\section{Premises and notation}

Equating a cold band with its whole band system is wrong, and the attempt in Section~\ref{sec:wrong}, which does so, ends in a wrong temperature law. The premises of this section hold for that attempt and for the mended derivation alike.

Take a gas of independent, randomly oriented molecules in thermal equilibrium at temperature $T$. Rotational energy is left out, so each vibrational transition is a single line. The vibrations are independent harmonic oscillators with wavenumbers $\tilde\nu_m$, ladder operators $a_m$ and $a_m^\dagger$, and coordinates $q_m=(a_m+a_m^\dagger)/\sqrt2$. The number operator $N_m=a_m^\dagger a_m$ has eigenvalues $v_m$. Each component of a degenerate mode counts as one oscillator. The Boltzmann factor and the mean occupation are
\begin{equation}
x_m=e^{-hc\tilde\nu_m/k_BT},\qquad
n_m=\langle N_m\rangle=\frac{x_m}{1-x_m}=\frac{1}{e^{hc\tilde\nu_m/k_BT}-1}.
\end{equation}
With energies counted from the ground level, a state has the population
\begin{equation}\label{eq:pop}
p=\frac{1}{Q_{\rm vib}}\prod_m x_m^{v_m},\qquad
Q_{\rm vib}=\prod_m\frac{1}{1-x_m}=\prod_m(1+n_m).
\end{equation}

The dipole moment is taken to end at second order:
\begin{equation}
\vec\mu=\vec\mu_0+\sum_m\vec\mu_m q_m+\frac12\sum_{m,m'}\vec\mu_{mm'}q_mq_{m'},\qquad \vec\mu_{mm'}=\vec\mu_{m'm}.
\end{equation}
Inserting the ladder operators gives one term $\vec M B$ for each kind of absorption, with $i\ne j$ and, for a difference band, $\tilde\nu_i>\tilde\nu_j$:
\begin{center}
\begin{tabular}{llll}
\hline
Kind & Wavenumber & $B$ & $\vec M$\\
\hline
fundamental & $\tilde\nu_i$ & $a_i^\dagger$ & $\vec\mu_i/\sqrt2$\\
first overtone & $2\tilde\nu_i$ & $(a_i^\dagger)^2/\sqrt2$ & $\vec\mu_{ii}/(2\sqrt2)$\\
sum & $\tilde\nu_i+\tilde\nu_j$ & $a_i^\dagger a_j^\dagger$ & $\vec\mu_{ij}/2$\\
difference & $\tilde\nu_i-\tilde\nu_j$ & $a_i^\dagger a_j$ & $\vec\mu_{ij}/2$\\
\hline
\end{tabular}
\end{center}

A \emph{band system} is the set of all transitions from a lower state $l$ to an upper state $u$ that one operator $B$ connects. Its \emph{cold band} is the member with the lowest initial level, for which $\langle u|B|l\rangle=1$; the other members are its \emph{hot bands}. For weak light and electric-dipole coupling, the golden rule gives the net cross section $\sigma$ per molecule, absorption minus stimulated emission, in SI units:
\begin{equation}\label{eq:F}
\int\frac{\sigma}{\tilde\nu}\,d\tilde\nu=\frac{2\pi^2|\vec M|^2}{3\varepsilon_0hc}\,F(T),\qquad
F=\sum_{l,u}(p_l-p_u)\,|\langle u|B|l\rangle|^2 .
\end{equation}
The temperature dependence is contained in the strength $F$. The cold band's term in the sum is called $F_0$.

The worked example is a model of CO$_2$ with assumed round wavenumbers: a symmetric stretch at $\tilde\nu_1=$ 1340~cm$^{-1}$, a bend with two components $+$ and $-$ at $\tilde\nu_2=$ 670~cm$^{-1}$, and an antisymmetric stretch at $\tilde\nu_3=$ 2350~cm$^{-1}$. The coefficients $\vec\mu_3$ and $\vec\mu_{13}$ are assumed to be nonzero. The difference system $\tilde\nu_3-\tilde\nu_1$ lies at 1010~cm$^{-1}$, and an assumed coupling in Section~\ref{sec:two} splits it into bands at 9.4 and 10.4~$\mu$m. All numerical results belong to this model.

\section{A wrong attempt}\label{sec:wrong}

One of the following four steps is false; try to find it as you read.

\textbf{Step 1.} The $1\leftarrow0$ band of mode $i$ starts from the ground state, with population $1/Q_{\rm vib}$, and ends in a state with population $x_i/Q_{\rm vib}$. Its strength is
\begin{equation}\label{eq:coldf}
F_0^{\rm fund}=\frac{1-x_i}{Q_{\rm vib}} .
\end{equation}

\begin{quote}
\textbf{Predict.} From which state does the cold band of a difference system start, and what is its strength?
\end{quote}

\textbf{Step 2.} The operator $a_i^\dagger a_j$ needs a quantum in mode $j$ to remove. The cold band therefore starts from $v_j=1$ and takes $v_i$ from 0 to 1, so
\begin{equation}\label{eq:coldd}
F_0^{\rm diff}=\frac{x_j-x_i}{Q_{\rm vib}} .
\end{equation}

\textbf{Step 3.} The attempt argues that harmonic levels are equally spaced, that every hot band falls on the cold band, and that the cold band therefore stands for the system:
\begin{equation}\label{eq:slip}
F=F_0 .
\end{equation}

\textbf{Step 4.} Inserting the partition function of the four oscillators gives, for the $\tilde\nu_3$ fundamental and the $\tilde\nu_3-\tilde\nu_1$ difference system,
\begin{equation}\label{eq:wrongf}
F^{\rm fund}=(1-x_1)(1-x_2)^2(1-x_3)^2\qquad\text{(wrong)},
\end{equation}
\begin{equation}\label{eq:wrongd}
F^{\rm diff}=(x_1-x_3)(1-x_1)(1-x_2)^2(1-x_3)\qquad\text{(wrong)}.
\end{equation}
The wrong answer is that $10^3F^{\rm diff}$ equals 1.48 at 300~K, passes through a maximum of 35.3 at 960~K, and falls to 25.0 at 1500~K.

\section{The symptom}

\begin{quote}
\textbf{Predict.} Which of the three wavenumbers can appear in the strength of the $\tilde\nu_3-\tilde\nu_1$ system? Decide from the operator $B$, without evaluating a sum.
\end{quote}

The operator $a_3^\dagger a_1$ leaves the bending quantum numbers unchanged, and its matrix elements do not depend on them. In Eq.~\eqref{eq:F} the bending populations therefore factor out and add up to one. The strength can depend on $\tilde\nu_1$ and $\tilde\nu_3$, but it cannot depend on $\tilde\nu_2$.

Equation~\eqref{eq:wrongd} nevertheless contains $(1-x_2)^2$. It claims that the absorption would vanish as $\tilde\nu_2\to0$, although the bend is uncoupled and takes no part in the transition. This dependence on a spectator mode is the symptom.

The fundamental supplies a second test. An oscillator has $|\langle v+1|q|v\rangle|^2=(v+1)/2$ and $|\langle v-1|q|v\rangle|^2=v/2$, which gives its Thomas--Reiche--Kuhn sum rule:
\begin{equation}\label{eq:trk}
\sum_{v'}(E_{v'}-E_v)\,|\langle v'|q|v\rangle|^2
=hc\tilde\nu\left(\frac{v+1}{2}-\frac v2\right)=\frac{hc\tilde\nu}{2}.
\end{equation}

\begin{quote}
\textbf{Predict.} The right side does not contain $v$. What does that imply for a fundamental when the gas is heated?
\end{quote}

Average Eq.~\eqref{eq:trk} over the initial states. Each pair of adjacent levels enters upward with weight $p_l$ and downward with weight $-p_u$, so the left side becomes $hc\tilde\nu F^{\rm fund}/2$. Hence $F^{\rm fund}=1$ at every temperature. Equation~\eqref{eq:wrongf} gives 0.920 at 300~K and 0.305 at 1000~K, in violation of the sum rule.

\section{The faulty line}

\begin{quote}
\textbf{Predict.} Is the fault in the factor $1/Q_{\rm vib}$ of Steps 1 and 2, or in Step 3?
\end{quote}

Equations~\eqref{eq:coldf} and \eqref{eq:coldd} are correct for the cold bands, whose initial states do lose population to the excited bending states. The faulty line is Eq.~\eqref{eq:slip}. Hot bands share the wavenumber of the cold band, but they start from different states, so their strengths add to it. Step 3 drops every molecule that is in one of those other states.

To count them, take the member of the difference system that starts from $(v_1,v_+,v_-,v_3)$ with $v_1\ge1$. Its squared matrix element is $v_1(v_3+1)$, and its upper state has the population $p_u=p_lx_3/x_1$. By Eqs.~\eqref{eq:pop} and \eqref{eq:coldd} its strength is
\begin{equation}\label{eq:member}
f=F_0^{\rm diff}\;v_1x_1^{v_1-1}\;(v_3+1)x_3^{v_3}\;x_2^{v_++v_-}.
\end{equation}
The two members with $v_1=1$, $v_3=0$ and one bending quantum together add $2x_2$ times the cold band, or 8.04\,\% at 300~K.

\begin{quote}
\textbf{Predict.} Sum Eq.~\eqref{eq:member} over the four quantum numbers. Is $F/F_0$ equal to $Q_{\rm vib}$, smaller, or larger?
\end{quote}

The geometric series $\sum_{v\ge0}x^v=1/(1-x)$ handles each bending component. Its derivative, $\sum_{v\ge0}(v+1)x^v=1/(1-x)^2$, handles each stretch. Thus
\begin{equation}\label{eq:R}
R\equiv\frac{F^{\rm diff}}{F_0^{\rm diff}}
=\frac{1}{(1-x_1)^2(1-x_2)^2(1-x_3)^2}
=Q_{\rm vib}(1+n_1)(1+n_3).
\end{equation}
The ratio is larger than $Q_{\rm vib}$. If every member had a unit matrix element, the sum would give $Q_{\rm vib}$, the factor that cancels the denominator of the cold band and removes the spectator. The further factor $(1+n_1)(1+n_3)$ comes from the growth of the matrix elements with $v_1$ and $v_3$.

\section{The mended derivation}

All four kinds of system follow from one rearrangement of Eq.~\eqref{eq:F}. In the term with $p_l$, sum over $u$ by completeness; in the term with $p_u$, sum over $l$. The result is a thermal average:
\begin{equation}\label{eq:comm}
F=\sum_lp_l\langle l|B^\dagger B|l\rangle-\sum_up_u\langle u|BB^\dagger|u\rangle
=\langle B^\dagger B-BB^\dagger\rangle .
\end{equation}

\begin{quote}
\textbf{Predict.} Use $a^\dagger a=N$ and $aa^\dagger=N+1$ to evaluate $B^\dagger B-BB^\dagger$ for each kind. Which terms cancel?
\end{quote}

The terms of highest order in the number operators cancel in each case:
\begin{equation}
\begin{aligned}
\text{fundamental:}\quad&(N_i+1)-N_i=1,\\
\text{overtone:}\quad&\tfrac12\left[(N_i+1)(N_i+2)-N_i(N_i-1)\right]=1+2N_i,\\
\text{sum:}\quad&(N_i+1)(N_j+1)-N_iN_j=1+N_i+N_j,\\
\text{difference:}\quad&(N_i+1)N_j-N_i(N_j+1)=N_j-N_i .
\end{aligned}
\end{equation}
Averaging replaces each $N_m$ by $n_m$. For harmonic levels in thermal equilibrium and a dipole moment that ends at second order, the net strengths including all hot bands are
\begin{equation}\label{eq:result}
\begin{aligned}
F^{\rm fund}&=1,\\
F^{\rm over}&=1+2n_i=\coth\frac{hc\tilde\nu_i}{2k_BT},\\
F^{\rm sum}&=1+n_i+n_j,\\
F^{\rm diff}&=n_j-n_i .
\end{aligned}
\end{equation}
No spectator appears, and the fundamental obeys the sum rule. The identity
\begin{equation}
n_j-n_i=(x_j-x_i)(1+n_i)(1+n_j)
\end{equation}
shows that the last line agrees with the direct summation in Eq.~\eqref{eq:R}.

The cold bands of the overtone and sum systems have the strengths $(1-x_i^2)/Q_{\rm vib}$ and $(1-x_ix_j)/Q_{\rm vib}$. Dividing each line of Eq.~\eqref{eq:result} by its cold band gives the replacement for Eq.~\eqref{eq:slip}:
\begin{equation}\label{eq:mend}
F=F_0\,Q_{\rm vib}\times
\begin{cases}
1+n_i&\text{fundamental},\\
(1+n_i)^2&\text{first overtone},\\
(1+n_i)(1+n_j)&\text{sum or difference}.
\end{cases}
\end{equation}

\begin{quote}
\textbf{Predict.} Does the mended difference strength keep the maximum that the wrong attempt found?
\end{quote}

With $y_m=hc\tilde\nu_m/k_BT$, differentiation gives
\begin{equation}
T\frac{dn_m}{dT}=\frac{y_m}{4\sinh^2(y_m/2)} .
\end{equation}
The right side decreases with $y_m$, because both $y/\sinh(y/2)$ and $1/\sinh(y/2)$ are positive and decreasing. Since $y_j<y_i$, the occupation $n_j$ grows faster than $n_i$. The difference strength therefore starts from zero at $T=0$ and rises monotonically; the maximum belongs to the cold band.

\section{Two bands from one system}\label{sec:two}

Add to the harmonic Hamiltonian $H_0$ the Fermi coupling
\begin{equation}
V=hcW\left(a_1^\dagger a_+a_-+a_1a_+^\dagger a_-^\dagger\right),
\end{equation}
with an assumed $W=$ 50~cm$^{-1}$. The assumed wavenumbers satisfy $\tilde\nu_1=2\tilde\nu_2$, so $V$ commutes with $H_0$ and mixes states of equal harmonic energy. As a further premise, the populations keep the values given by the harmonic energies, while $V$ mixes the states and shifts the lines.

\begin{quote}
\textbf{Predict.} What does $V$ do to the cold band, to the total $F$, and to the ratio $R$?
\end{quote}

The state $v_1=1$ mixes with the state $v_+=v_-=1$ to form two equal-weight combinations at $\tilde\nu_1\pm W$. The upper state $v_3=1$ is unchanged. The cold band thus splits into lines at 1060 and 960~cm$^{-1}$, or 9.4 and 10.4~$\mu$m, each with strength $F_0/2$.

Equation~\eqref{eq:comm} is a trace with an unchanged population operator, so the total remains $n_1-n_3$. The unitary operator $(-1)^{N_1}$ reverses the signs of $V$ and $B$ and leaves $H_0$ unchanged. Each line displaced from $\tilde\nu_3-\tilde\nu_1$ therefore has a partner of equal strength with the opposite displacement.

Assign the lines above this central wavenumber to the 9.4~$\mu$m band and those below it to the 10.4~$\mu$m band, sharing any undisplaced line equally. Each band then has the strength $F/2$, so the ratio $R$ of Eq.~\eqref{eq:R} applies to both. This equal division rests on the premise of harmonic populations: the shifted energies would populate the two initial levels of the cold lines in the ratio $e^{2hcW/k_BT}$, which is 1.62 at 300~K.

\section{The size of the error}

The table compares the wrong strength $F_0$ with the mended strength $F=n_1-n_3$ for the two bands together. The last column is the fraction $1-1/R$ that the attempt misses in either band.

\begin{center}
\begin{tabular}{rrrrrr}
\hline
$T$ (K) & $Q_{\rm vib}$ & $10^3F_0$ (wrong) & $10^3F$ & $R$ & Missed (\%)\\
\hline
300 & 1.087 & 1.48 & 1.61 & 1.089 & 8.18\\
600 & 1.636 & 22.4 & 38.3 & 1.711 & 41.5\\
1000 & 3.165 & 35.2 & 135 & 3.835 & 73.9\\
1500 & 6.871 & 25.0 & 265 & 10.61 & 90.6\\
\hline
\end{tabular}
\end{center}

At 300~K the attempt misses less than a tenth of the absorption; at 1000~K it misses more than two thirds.

\begin{quote}
\textbf{Predict.} Can the error be removed by scaling the wrong law to the correct strength at 300~K? Can it be removed by multiplying $F_0$ by $Q_{\rm vib}$ alone?
\end{quote}

A constant scale factor fails because $R$ depends on temperature. From 300 to 1000~K the system grows by a factor of 84.0, whereas the wrong law grows by 23.8. The rescaled prediction is still too small by a factor of 3.52.

Multiplying by $Q_{\rm vib}$ gives $x_1-x_3$, which is free of the spectator but too small by the factor $(1+n_1)(1+n_3)$. That factor is 1.002 at 300~K and 1.21 at 1000~K. Applying both factors of Eq.~\eqref{eq:mend} at 1000~K raises $10^3F_0=$ 35.2 to the strength of the whole system, $10^3(n_1-n_3)=$ 135.

The wrong law $F_0$ and the partial repair $F_0Q_{\rm vib}$ are compared with the whole system, $F=n_1-n_3$, in the plot against temperature, with $\tilde\nu_1$, $\tilde\nu_2$ and $\tilde\nu_3$ fixed at 1340, 670 and 2350~cm$^{-1}$. The three curves nearly coincide at 300~K, but the cold band passes through its maximum at 960~K while the whole system keeps rising. The factor $Q_{\rm vib}$ closes only part of the gap; the rest is the factor $(1+n_1)(1+n_3)$, which grows to 1.54 at 1500~K.

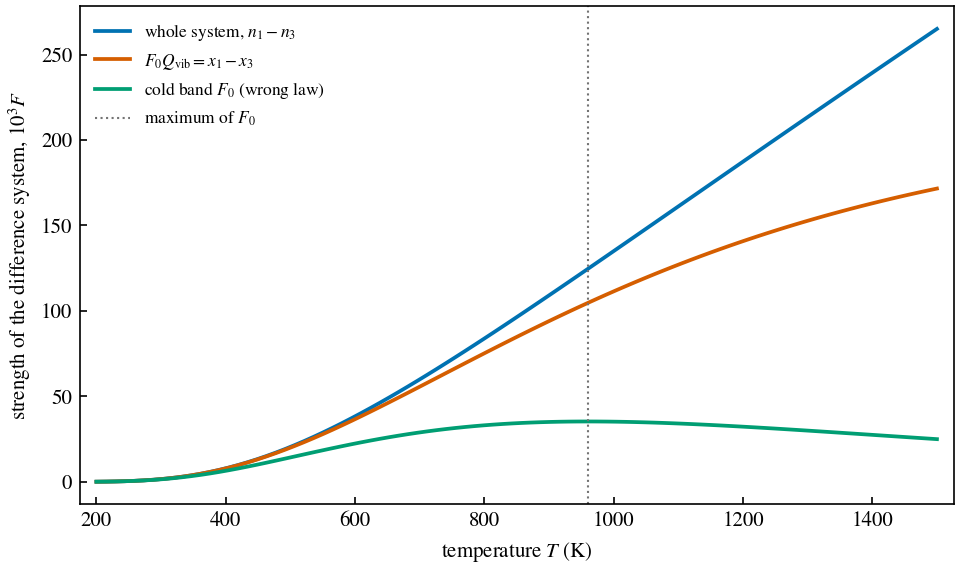

